## Mean life with fatal soft errors and interconnect wear-out

**Question**

I am modelling a control circuit that runs hot. Two things can end its life: a soft error that gets past the error correction, or the failure of an interconnect line. The fatal soft errors come at a constant rate $\lambda$. The wear-out time is independent of them and follows a Weibull distribution of shape 2 and scale $\eta$. I have this formula for the mean time to failure:

$$
\mathrm{MTTF}=\frac{\sqrt{\pi}\,\eta}{2}\;e^{\lambda^2\eta^2/4}\;\operatorname{erfc}\!\left(\frac{\lambda\eta}{2}\right).
$$

How is it derived? I would like two derivations that do not lean on each other, and a list of what each one assumes. I also want to know how the formula passes from wear-out-limited to soft-error-limited life, and whether I may simply add the reciprocals of the two mean lives.

My model has these parameters, all of them assumed:

- raw upsets arrive at an assumed rate $r=$ 10⁻⁶ s⁻¹, and an assumed fraction $p=$ 0.001 of them defeats the correction;
- there are $N=$ 10000 identical lines (assumed), and the first line to fail ends the life;
- each line has an assumed Weibull scale $\eta_1=$ 5 × 10⁹ s at $T_0=$ 500 K;
- this scale varies with temperature through an assumed activation energy $E_a=$ 0.9 eV.

The temperatures of interest are 500 K, 450 K and 400 K.

---

**Answer**

The formula is correct. The first derivation integrates the survival probability and completes a square. The second fixes the wear-out time, averages over it, and sums a series of moments.

### Premises and notation

Let $X$ be the time of the first fatal soft error and $W$ the wear-out time, both counted from the start of operation. The life is $L=\min(X,W)$, and the quantity sought is $M=\mathrm{E}[L]$, the MTTF. There is no repair, and operating conditions stay constant during a life.

**Soft errors.** Raw upsets form a Poisson process of rate $r$. Each one defeats the correction with probability $p$, independently of the others. By the thinning theorem for Poisson processes, the fatal upsets form a Poisson process of rate $\lambda=pr$. The waiting time for the first of them is exponential:

$$
P(X>t)=e^{-\lambda t}.
$$

**Wear-out.** The Weibull convention used here is

$$
P(W>t)=e^{-(t/\eta)^2},\qquad t\ge 0,
$$

so $\eta$ is the age that a fraction $1/e$ of the circuits would reach if wear-out acted alone. For $N$ independent lines, each of scale $\eta_1$, all must survive:

$$
P(W>t)=\left[e^{-(t/\eta_1)^2}\right]^N=e^{-N t^2/\eta_1^2}.
$$

This is again a Weibull law of shape 2, with $\eta=\eta_1/\sqrt N$.

**Error function.** The complementary error function is

$$
\operatorname{erfc}(x)=\frac{2}{\sqrt\pi}\int_x^\infty e^{-u^2}\,du,\qquad \operatorname{erfc}(0)=1.
$$

I write $x=\lambda\eta/2$ throughout. Both $\lambda$ and $\eta$ are positive.

### Derivation 1: survival probability and a completed square

*Step 1: mean life as an area.* A non-negative time $L$ can be written as the integral of an indicator that equals 1 while the circuit is alive:

$$
L=\int_0^\infty \mathbf 1(L>t)\,dt .
$$

The integrand is non-negative, so by Tonelli's theorem the expectation may be taken inside the integral:

$$
M=\int_0^\infty P(L>t)\,dt .
$$

*Step 2: survival of both causes.* The circuit is alive at $t$ when $X>t$ and $W>t$. Independence turns the joint probability into a product:

$$
P(L>t)=e^{-\lambda t}\,e^{-(t/\eta)^2},
$$

and therefore

$$
M=\int_0^\infty e^{-\lambda t-t^2/\eta^2}\,dt .
$$

*Step 3: complete the square.* Expanding the square on the right confirms that

$$
\lambda t+\frac{t^2}{\eta^2}
=\left(\frac{t}{\eta}+\frac{\lambda\eta}{2}\right)^2-\frac{\lambda^2\eta^2}{4}.
$$

The last term does not depend on $t$, so its exponential leaves the integral with a positive exponent:

$$
M=e^{\lambda^2\eta^2/4}\int_0^\infty
\exp\!\left[-\left(\frac t\eta+\frac{\lambda\eta}{2}\right)^2\right]dt .
$$

*Step 4: shift and scale.* Put $u=t/\eta+\lambda\eta/2$. Then $dt=\eta\,du$, and the lower limit $t=0$ becomes $u=\lambda\eta/2$:

$$
M=\eta\,e^{\lambda^2\eta^2/4}\int_{\lambda\eta/2}^{\infty}e^{-u^2}\,du .
$$

By the definition of erfc, the integral equals $(\sqrt\pi/2)\operatorname{erfc}(\lambda\eta/2)$. Hence

$$
\boxed{M=\frac{\sqrt\pi\,\eta}{2}\,e^{\lambda^2\eta^2/4}\,
\operatorname{erfc}\!\left(\frac{\lambda\eta}{2}\right)}
$$

### Derivation 2: fix the wear-out time, then sum the moments

This route uses neither the survival probability of $L$ nor a completed square.

*Step 1: mean life for a known wear-out time.* Suppose that the lines are going to fail at $W=w$. If a fatal soft error comes earlier, at time $s<w$, the life is $s$. Otherwise it is $w$. Thus

$$
\mathrm E[L\mid W=w]=\int_0^w s\,\lambda e^{-\lambda s}\,ds+w\,e^{-\lambda w}.
$$

Integration by parts gives the first term as $-we^{-\lambda w}+(1-e^{-\lambda w})/\lambda$. The terms in $we^{-\lambda w}$ cancel:

$$
\mathrm E[L\mid W=w]=\frac{1-e^{-\lambda w}}{\lambda}.
$$

*Step 2: average over wear-out times.* Expand the exponential and take the mean over $W$:

$$
M=\mathrm E\!\left[\frac{1-e^{-\lambda W}}{\lambda}\right]
=\sum_{n=1}^\infty \frac{(-1)^{n+1}\lambda^{n-1}}{n!}\,\mathrm E[W^n].
$$

Taking the mean term by term is allowed by Fubini's theorem if the absolute values have a finite total mean. That total is $\mathrm E[(e^{\lambda W}-1)/\lambda]$. It is finite because the density of $W$ falls as $w\,e^{-w^2/\eta^2}$, which outweighs the growth of $e^{\lambda w}$.

*Step 3: Weibull moments.* The density of $W$ is $(2w/\eta^2)e^{-(w/\eta)^2}$. With $v=(w/\eta)^2$,

$$
\mathrm E[W^n]=\eta^n\int_0^\infty v^{n/2}e^{-v}\,dv
=\eta^n\,\Gamma\!\left(1+\frac n2\right).
$$

*Step 4: tidy the series.* Set $n=m+1$ and use $\lambda\eta=2x$:

$$
M=\eta\sum_{m=0}^\infty(-2x)^m\,
\frac{\Gamma\!\left(\frac{m+3}{2}\right)}{(m+1)!}.
$$

Since $\Gamma(\frac{m+3}{2})=\frac{m+1}{2}\Gamma(\frac{m+1}{2})$, one factor $m+1$ cancels:

$$
M=\frac{\eta}{2}\sum_{m=0}^\infty(-2x)^m\,
\frac{\Gamma\!\left(\frac{m+1}{2}\right)}{m!}.
$$

Legendre's duplication formula gives

$$
\frac{\Gamma\!\left(\frac{m+1}{2}\right)}{m!}
=\frac{\sqrt\pi}{2^m\,\Gamma\!\left(\frac m2+1\right)} .
$$

The powers of 2 cancel, leaving

$$
M=\frac{\sqrt\pi\,\eta}{2}\,f(x),\qquad
f(x)=\sum_{m=0}^\infty\frac{(-x)^m}{\Gamma\!\left(\frac m2+1\right)} .
$$

*Step 5: identify the function.* The ratio of term $m+2$ to term $m$ is $x^2/(\frac m2+1)$, which tends to zero. The power series therefore converges for every $x$ and may be differentiated term by term. Using $\Gamma(\frac m2+1)=\frac m2\Gamma(\frac m2)$,

$$
f'(x)=-2\sum_{m=1}^\infty\frac{(-x)^{m-1}}{\Gamma\!\left(\frac m2\right)} .
$$

The term $m=1$ is $-2/\sqrt\pi$. In the remaining terms put $m=k+2$; their sum is $2x f(x)$. So

$$
f'(x)=2x f(x)-\frac{2}{\sqrt\pi},\qquad f(0)=1.
$$

Multiplication by $e^{-x^2}$ turns this into

$$
\frac{d}{dx}\left[e^{-x^2}f(x)\right]=-\frac{2}{\sqrt\pi}\,e^{-x^2}.
$$

Integrating from 0 to $x$ gives

$$
e^{-x^2}f(x)=1-\frac{2}{\sqrt\pi}\int_0^x e^{-u^2}\,du=\operatorname{erfc}(x).
$$

Hence $f(x)=e^{x^2}\operatorname{erfc}(x)$, and with $x=\lambda\eta/2$ the boxed formula follows again.

### What each route assumes

Both routes take $X$ to be exponential with constant $\lambda$, $W$ to be Weibull with shape 2, and the life to end at the earlier of the two times. They differ in how they use independence and in where the shape enters.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Use of independence | $P(X>t,\,W>t)$ factorises at equal times | $X$ keeps its exponential law for each given $W=w$ |
| Condition for exchanging operations | non-negative integrand | finite $\mathrm E[e^{\lambda W}]$ |
| Where shape 2 enters | the exponent is quadratic, so a square can be completed | the moments contain $\Gamma(1+n/2)$, so duplication applies |
| Extra result | none | the share of lives ended by soft errors |

The independence premise of Derivation 1 is the weaker one, since it concerns the joint survival probability at equal times. Derivation 2 asks for more and returns more. Given $W=w$, a soft error comes first with probability $1-e^{-\lambda w}$, which is $\lambda$ times the conditional mean life found in Step 1. Averaging over $w$ gives

$$
P(\text{soft error ends the life})=\lambda M .
$$

The two routes also extend differently. For a Weibull shape $b>1$, the mean $\mathrm E[e^{\lambda W}]$ is still finite, and Steps 1 to 3 of Derivation 2 give

$$
M=\sum_{n=1}^\infty\frac{(-1)^{n+1}\lambda^{n-1}\eta^n}{n!}\,
\Gamma\!\left(1+\frac nb\right).
$$

For $b<1$ that mean is infinite, and the exchange in Step 2 loses its justification. The integral of Derivation 1, with $(t/\eta)^b$ in the exponent, holds for every $b>0$.

### From one limit to the other

The integral for $M$ supplies bounds on both sides. Since $1-\lambda t\le e^{-\lambda t}\le 1$ for $t\ge0$,

$$
\frac{\sqrt\pi\,\eta}{2}-\frac{\lambda\eta^2}{2}\;\le\; M\;\le\;\frac{\sqrt\pi\,\eta}{2}.
$$

When $\lambda\eta\to0$, the relative gap between these bounds, $\lambda\eta/\sqrt\pi$, vanishes. The life is then wear-out-limited, with mean $\sqrt\pi\,\eta/2$.

Since $1-t^2/\eta^2\le e^{-t^2/\eta^2}\le1$,

$$
\frac1\lambda-\frac{2}{\lambda^3\eta^2}\;\le\; M\;\le\;\frac1\lambda .
$$

When $\lambda\eta\to\infty$, the relative gap $2/(\lambda\eta)^2$ vanishes. The life is then soft-error-limited, with mean $1/\lambda$.

The two single-cause means are equal when $\lambda\eta=2/\sqrt\pi$, that is, $x=1/\sqrt\pi$. There the combined mean life is $e^{1/\pi}\operatorname{erfc}(1/\sqrt\pi)=$ 0.584 times either of them.

### Your model at three temperatures

The fatal rate is $\lambda=pr=$ 1.00 × 10⁻⁹ s⁻¹, taken to be the same at all three temperatures, so $1/\lambda=$ 1.00 × 10⁹ s. The wear-out scale of the whole circuit is

$$
\eta(T)=\frac{\eta_1}{\sqrt N}\,
\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].
$$

The current density in the lines is held fixed. The results belong to this model with its assumed parameters.

| $T$ (K) | $\eta$ (s) | $\lambda\eta/2$ | wear-out alone, $\sqrt\pi\,\eta/2$ (s) | combined $M$ (s) | soft-error share $\lambda M$ |
|---|---|---|---|---|---|
| 500 | 5.00 × 10⁷ | 0.0250 | 4.43 × 10⁷ | 4.31 × 10⁷ | 0.0431 |
| 450 | 5.09 × 10⁸ | 0.255 | 4.51 × 10⁸ | 3.46 × 10⁸ | 0.346 |
| 400 | 9.27 × 10⁹ | 4.63 | 8.21 × 10⁹ | 9.78 × 10⁸ | 0.978 |

At 500 K, wear-out ends most lives. At 400 K, soft errors do. The temperature $T_\times$ at which the two single-cause means are equal follows from $\lambda\eta(T_\times)=2/\sqrt\pi$:

$$
\frac{1}{T_\times}=\frac1{T_0}+\frac{k_B}{E_a}\,
\ln\frac{2}{\sqrt\pi\,\lambda\,\eta(T_0)} .
$$

This gives $T_\times=$ 435 K. Above it, wear-out has the shorter single-cause mean; below it, soft errors do.

The combined mean life $M$ lies below both single-cause means and bends from one towards the other around $T_\times$. All three are plotted against temperature, with $\lambda=$ 1.00 × 10⁻⁹ s⁻¹, $N=$ 10000, $\eta_1=$ 5 × 10⁹ s at $T_0=$ 500 K and $E_a=$ 0.9 eV held fixed.

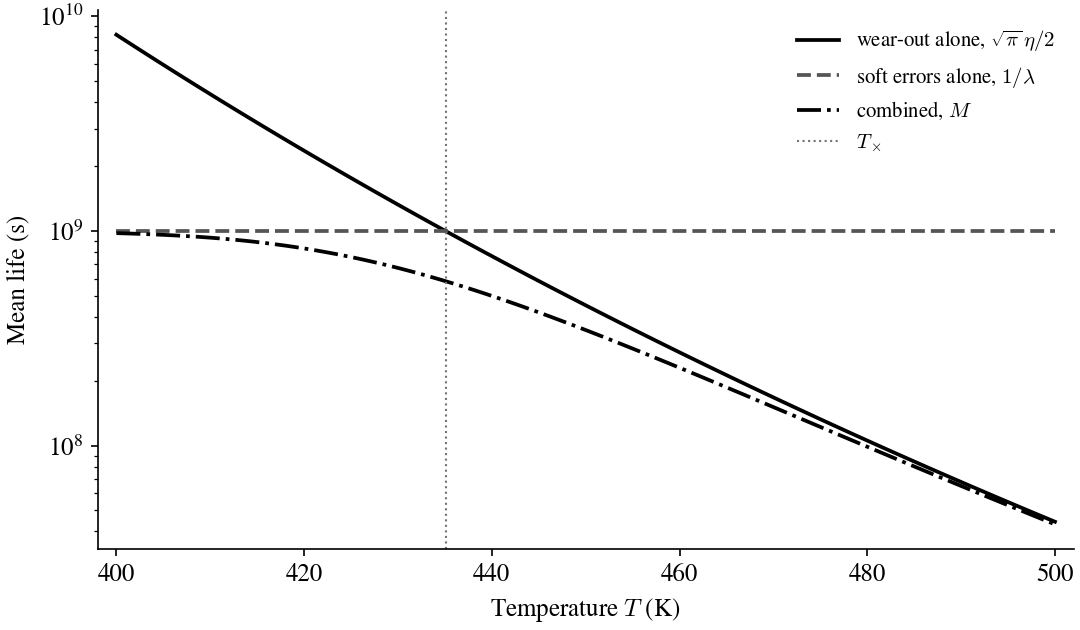

The same formula shows what better correction can buy. Reducing $p$ to zero raises the mean life from $M$ to $\sqrt\pi\,\eta/2$, a factor of $1/f(x)$. That factor is 1.03 at 500 K and 8.39 at 400 K. In the hot case, a longer mean life than this has to come from a larger $\eta$.

### May you add the reciprocals?

Adding reciprocal mean lives gives

$$
M_{\rm add}=\left(\lambda+\frac{2}{\sqrt\pi\,\eta}\right)^{-1}
=\frac{\sqrt\pi\,\eta}{2}\,\frac{1}{1+\sqrt\pi\,x}.
$$

This would be the mean life if wear-out had a constant rate with the same mean. With the Weibull law of shape 2 it is too low for every $x>0$. To see this, define

$$
g(x)=\operatorname{erfc}(x)-\frac{e^{-x^2}}{1+\sqrt\pi\,x},
$$

which has the sign of $M-M_{\rm add}$. It is zero at $x=0$ and tends to zero as $x\to\infty$. Its derivative satisfies

$$
(1+\sqrt\pi\,x)^2e^{x^2}g'(x)=\sqrt\pi-\frac{2}{\sqrt\pi}-2x .
$$

The right-hand side is positive at $x=0$ and changes sign once. So $g$ rises from zero, then falls towards zero, and stays positive in between. Hence $M>M_{\rm add}$.

At 450 K the sum of reciprocals gives 3.11 × 10⁸ s instead of 3.46 × 10⁸ s, which is 10.2 percent too low. For a combined budget, compute $x=\lambda\eta/2$ and use the boxed formula.